Blackbody Stark shift of a bound level and its static limit

Premises and conventions

I take one atom with N electrons of charge −e and mass m, its nucleus fixed at the origin, in isotropic blackbody radiation at temperature T. Units are SI, and α = e²/(4πε₀ħc). The atomic Hamiltonian H₀ is invariant under rotations and inversion. Its eigenstates |b⟩ have energies E_b, and sums over b include the continuum. The level a whose shift I want is bound and nondegenerate, so it has J = 0 and definite parity. I write r and p for the sums of the electron positions and momenta. Then r_aa = 0, and I define

ω_ab = (E_a − E_b)/ħ = −ω_ba,  |r_ab|² = Σ_i |⟨a|r_i|b⟩|².

The atom is prepared in a, and the radiation is thermal: a mode of angular frequency ω holds on average

n(ω) = 1/[exp(ω/ω_T) − 1]

photons, with ω_T = k_BT/ħ. I take the atom to be small compared with c/ω_T, keep the electric dipole coupling, and work to order e² in that coupling. The shift that survives at T = 0 is counted as part of E_a, and δE_a denotes the thermal remainder.

Both routes start in a periodic box of volume V. With two transverse polarisations per wave vector there are Vω²dω/(π²c³) modes in dω. For real unit polarisation vectors u_λ the average of u_λi u_λj over directions is δ_ij/3, so for large V

Σ_λ u_λi u_λj g(ω_λ) → δ_ij [V/(3π²c³)] ∫ dω ω² g(ω).  (1)

Frequency integrals run from 0 to ∞, and PV marks a principal value. I abbreviate

K = e²/(3π²ε₀c³) = 4αħ/(3πc²).  (2)

Route 1: the thermal propagator in the bound self-energy

Here I take H₀ to be the nonrelativistic kinetic energy plus a potential that commutes with the electron positions. Minimal coupling in Coulomb gauge gives

H_int = (e/m) p·A + (Ne²/2m) A²,

A = Σ_λ [ħ/(2ε₀Vω_λ)]^(1/2) u_λ (â_λ + â_λ†),

where A is the vector potential at the origin. In the thermal state ⟨â†â⟩ = n, ⟨ââ†⟩ = n + 1, and all other averages of one or two operators vanish. With (1), the time-ordered propagator is

⟨𝒯 A_i(t)A_j(0)⟩ = δ_ij [ħ/(6π²ε₀c³)] ∫ dω ω [(n + 1) exp(−iω|t|) + n exp(iω|t|)].

Removing the vacuum part leaves δ_ij D(t), with

D(t) = [ħ/(3π²ε₀c³)] ∫ dω ω n(ω) cos ωt.  (3)

I define the self-energy M_a through the interaction-picture amplitude for remaining in a, averaged over the radiation. Over a long time τ its growing term is −iM_aτ/ħ, and δE_a = Re M_a. Since ⟨A⟩ = 0, two terms of the Dyson series contribute at order e².

The first is the A² vertex with its photon line closed on itself. It gives (Ne²/2m)·3D(0) = NS, where the integral ∫ dω ω n = π²ω_T²/6 fixes

S = (3ħK/2m) ∫ dω ω n = πα(k_BT)²/(3mc²).  (4)

The second has two p·A vertices joined by the propagator, with the atom in a state b between them. Let s be the time between the vertices. The integral over their common time supplies the factor τ, and what remains is

M_pp = −(i/ħ)(e/m)² Σ_b |p_ab|² ∫₀^∞ ds exp(iz_b s) D(s).

Here z_b = ω_ab + iη, and η → 0⁺ makes the integral converge at large s. For each frequency in (3),

−i ∫₀^∞ ds exp(izs) cos ωs = ½[1/(z − ω) + 1/(z + ω)] = z/(z² − ω²).

The two fractions describe stimulated emission and absorption of a thermal photon. Therefore

M_pp = (K/m²) Σ_b |p_ab|² ∫ dω ω n z_b/(z_b² − ω²).  (5)

As η → 0⁺, the real part of this integral becomes a principal value.

To combine the two terms I use [H₀, r] = −iħp/m. Its matrix elements give p_ab = imω_ab r_ab. A second commutator gives Σ_i [r_i, [H₀, r_i]] = 3Nħ²/m, and its expectation value in a, with a complete set of states inserted, is the Thomas–Reiche–Kuhn sum rule

Σ_b f_ab = N,  f_ab = 2mω_ba|r_ab|²/(3ħ).  (6)

After p_ab is replaced, the real part of (5) contains the fraction

ω_ab³/(ω_ab² − ω²) = ω_ab + ω_ab ω²/(ω_ab² − ω²).

The first piece contributes K Σ_b ω_ab|r_ab|² ∫ dω ω n = −S Σ_b f_ab. By (6) this is −NS, and it cancels the A² term. The second piece is the whole shift:

δE_a = [2αħ/(3πc²)] Σ_b |r_ab|² PV∫ dω ω³ n(ω) · 2ω_ab/(ω_ab² − ω²).  (7)

The imaginary part of z_b/(z_b² − ω²) tends to −(π/2)δ(ω − |ω_ab|) for ω > 0. The same self-energy thus gives the rate at which thermal photons drive the atom out of a:

Γ_a = −2 Im M_a/ħ = [4α/(3c²)] Σ_b |r_ab|² |ω_ab|³ n(|ω_ab|).  (8)

Route 2: the atom pulls the frequencies of the modes

Now I ask what the atom does to the radiation. I find its polarisability, solve Maxwell's equations with this small polarisable body in the box, and add up the changes in the mode energies.

I drive the atom with a classical field ℰ(t) = u[ℰ₀ exp(−iΩt) + c.c.], where u is a real unit vector and Ω = ω + iη, so that the field vanishes in the remote past. The coupling is −d·ℰ with d = −er. Writing the state as Σ_b C_b exp(−iE_b t/ħ)|b⟩, with C_a = 1 at zeroth order, I have to first order

iħ dC_b/dt = e(u·r_ba) exp(iω_ba t)[ℰ₀ exp(−iΩt) + c.c.].

The solution that vanishes in the remote past is

C_b = −(e/ħ)(u·r_ba) [ℰ₀ exp(i(ω_ba − Ω)t)/(ω_ba − Ω) + ℰ₀* exp(i(ω_ba + Ω*)t)/(ω_ba + Ω*)].

The induced dipole along u is −e Σ_b (u·r_ab) C_b exp(−iω_ba t) + c.c. In it the coefficient of ℰ₀ exp(−iΩt) is

(e²/ħ) Σ_b |u·r_ab|² [1/(ω_ba − Ω) + 1/(ω_ba + Ω)].

For J = 0 the response is isotropic, so |u·r_ab|² may be replaced by |r_ab|²/3 under the sum. The polarisability, which I call χ to keep it apart from α, is

χ_a(Ω) = [2e²/(3ħ)] Σ_b |r_ab|² ω_ba/(ω_ba² − Ω²).  (9)

Next I put this point dipole into the wave equation,

∇×∇×ℰ + (1/c²) ∂²ℰ/∂t² = −[1/(ε₀c²)] δ³(x) ∂²d/∂t².

The longitudinal field is the Coulomb interaction already contained in H₀. I expand the transverse field as Σ_λ q_λ(t) v_λ(x) in real orthonormal standing waves, (2/V)^(1/2) u cos(k·x) and (2/V)^(1/2) u sin(k·x), one such pair for each polarisation and each pair ±k. Projection on v_λ gives

d²q_λ/dt² + ω_λ² q_λ = −(1/ε₀) v_λ(0)·∂²d/∂t².

Keeping the dipole induced by the mode itself, d = χ_a v_λ(0) q_λ, I find that the new frequency ω′ obeys

ω_λ² − ω′² = ω′² χ_a |v_λ(0)|²/ε₀.  (10)

To first order in χ_a, which is order e², the mode is pulled by

δω_λ = −ω_λ χ_a(ω_λ + iη) |v_λ(0)|²/(2ε₀).  (11)

The dipole also couples different modes. Between modes of different frequency this changes the frequencies at second order in χ_a. Within a set of equal frequency it mixes the modes at first order, but the sum of their shifts is the trace of the coupling matrix, which is the sum of (11). Such modes have equal thermal occupation, so the trace is what I need. For the same reason I can replace |v_λ(0)|² by its mean over a cosine and sine pair, 1/V.

I now quantise the pulled modes and switch the coupling on at fixed photon numbers. Each photon changes its energy by ħ Re δω_λ. The total is the thermal part of the energy difference between the coupled and uncoupled systems with the atom in a, and I identify it with the level shift. Using the mode density stated above (1),

δE_a = Σ_λ n(ω_λ) ħ Re δω_λ = −[ħ/(2π²ε₀c³)] ∫ dω ω³ n(ω) Re χ_a(ω + iη).  (12)

I insert (9) and let η → 0⁺, which produces the principal value. The prefactors combine to −K, and −ω_ba = ω_ab, so

δE_a = K Σ_b |r_ab|² PV∫ dω ω³ n(ω) ω_ab/(ω_ab² − ω²).

By (2) this is (7), in sign and in factor.

The thermal free energy of one mode is k_BT ln[1 − exp(−ω/ω_T)], and its derivative with respect to ω is ħn. Hence (12) is also the change that the atom, held in a, makes in the free energy of the photon gas.

The static limit

Since ℰ = −∂A/∂t, the thermal mean square field follows from (3) as −3D″(0). With ∫₀^∞ dx x³/(eˣ − 1) = π⁴/15,

⟨ℰ²⟩ = [ħ/(π²ε₀c³)] ∫ dω ω³ n = π²(k_BT)⁴/(15ε₀ħ³c³).  (13)

I split the static polarisability as χ_a(0) = Σ_b χ_ab, with χ_ab = 2e²|r_ab|²/(3ħω_ba), and set x = ω/ω_T and y_b = ω_ba/ω_T. Then (7) reads

δE_a = −½⟨ℰ²⟩ Σ_b χ_ab G(y_b),

G(y) = (15/π⁴) PV∫₀^∞ dx [x³/(eˣ − 1)] y²/(y² − x²).  (14)

For large |y| I use the identity

y²/(y² − x²) = 1 + x²/y² + x⁴/[y²(y² − x²)].

The Bose integrals of x⁵ and x⁷ are 8π⁶/63 and 8π⁸/15. The neighbourhood of the pole at x = |y| carries an exponentially small weight, so the last term integrates asymptotically like x⁴/y⁴, and

G(y) = 1 + 40π²/(21y²) + 8π⁴/y⁴ + O(y⁻⁶).  (15)

If ħ|ω_ab| ≫ k_BT for every state b that is dipole-coupled to a, each G tends to 1 and

δE_a → −½ χ_a(0) ⟨ℰ²⟩.  (16)

A level of positive static polarisability is lowered in proportion to T⁴, and by (15) the first correction goes as T⁶. Equation (13) gives

ℰ_rms = 832 V/m × (T/300 K)².

At 300 K the shift δE_a/h is −8.6 mHz for each atomic unit (a.u.) of polarisability, 4πε₀a₀³, where a₀ is the Bohr radius.

A model of the strontium clock transition

Both levels of the ¹S₀–³P₀ transition have J = 0. I model the lower one as coupled to one effective level above it, and the upper one as coupled to two. The gaps ħω_ba and the contributions χ_ab below are assumed round values, so the results belong to the model and are not data for strontium. At T = 300 K, with G evaluated from (14):

level | gap (eV) | χ_ab (a.u.) | y_b | G(y_b) | 1 + 40π²/(21y_b²)
¹S₀ | 2.5 | 200 | 96.7 | 1.0020 | 1.0020
³P₀ | 0.5 | 300 | 19.3 | 1.0575 | 1.0503
³P₀ | 2.0 | 150 | 77.4 | 1.0032 | 1.0031

The transition frequency moves by δν = [δE(³P₀) − δE(¹S₀)]/h. The static polarisabilities differ by 250 a.u., so (16) gives δν = −2.15 Hz. The full expression (14) gives −2.30 Hz. The difference, −0.149 Hz, is 6.9 percent of the static value. The effective level with the smallest gap supplies more than nine tenths of this difference.

The weight G(y) rises through a maximum and then approaches its static value 1 from above, while the first two terms of (15), plotted with it against the reduced gap y, follow it only at large y. The vertical lines mark the smallest and largest gaps of my model at 300 K. At the ¹S₀ gap, y = 96.7, G exceeds 1 by only 0.20 percent, but at the smaller ³P₀ gap, y = 19.3, the excess is 5.7 percent.

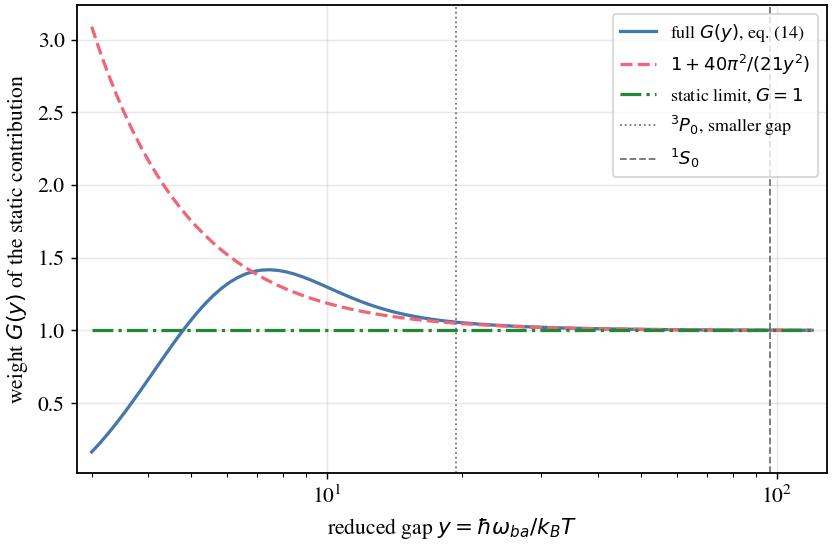

What each route assumes

The routes share a fixed nucleus, a nondegenerate bound level, dipole coupling to order e², the free-space mode density and Planck occupation numbers. Neither needs the gaps to be large compared with k_BT to reach (7). That condition enters in passing from (14) to (16).

Route 1 assumes a quantised field from the start and uses its thermal two-point function. It defines the shift by the phase of the survival amplitude, for times long compared with 1/ω_T and 1/|ω_ab| yet short enough that the amplitude stays near 1. The principal value and the rate (8) both follow from that definition. The route also assumes [H₀, r] = −iħp/m. A spin–orbit term in H₀ contains the momenta and changes this commutator, so it lies outside route 1 as I have written it.

The cancellation in route 1 further needs a complete set of states. If I truncate the sum in (5) and keep the A² term, a remainder S(N − Σ_b f_ab) is left over, with S/h = 2.42 kHz at 300 K. In my model the oscillator strengths add up to 1.69 for ¹S₀ and 0.912 for ³P₀. The truncation would therefore add a spurious 1.88 kHz to δν, more than a hundred times the shift itself. I must apply the sum rule first and truncate afterwards, as I did by using (14).

Route 2 assumes the coupling −d·ℰ, a linear response of the atom, and Maxwell's equations with a point dipole. It uses neither the commutator nor the sum rule, so it admits an H₀ with spin–orbit coupling, and a truncated set of states drops just the omitted terms of (7). In exchange it takes two further premises. One is that the level shift equals the change in energy of the pulled modes at fixed photon numbers. The other is the order of limits: I expand to order e² at finite η, then let V → ∞, and let η → 0⁺ last. That order keeps (11) finite for resonant modes and gives the same principal value as route 1.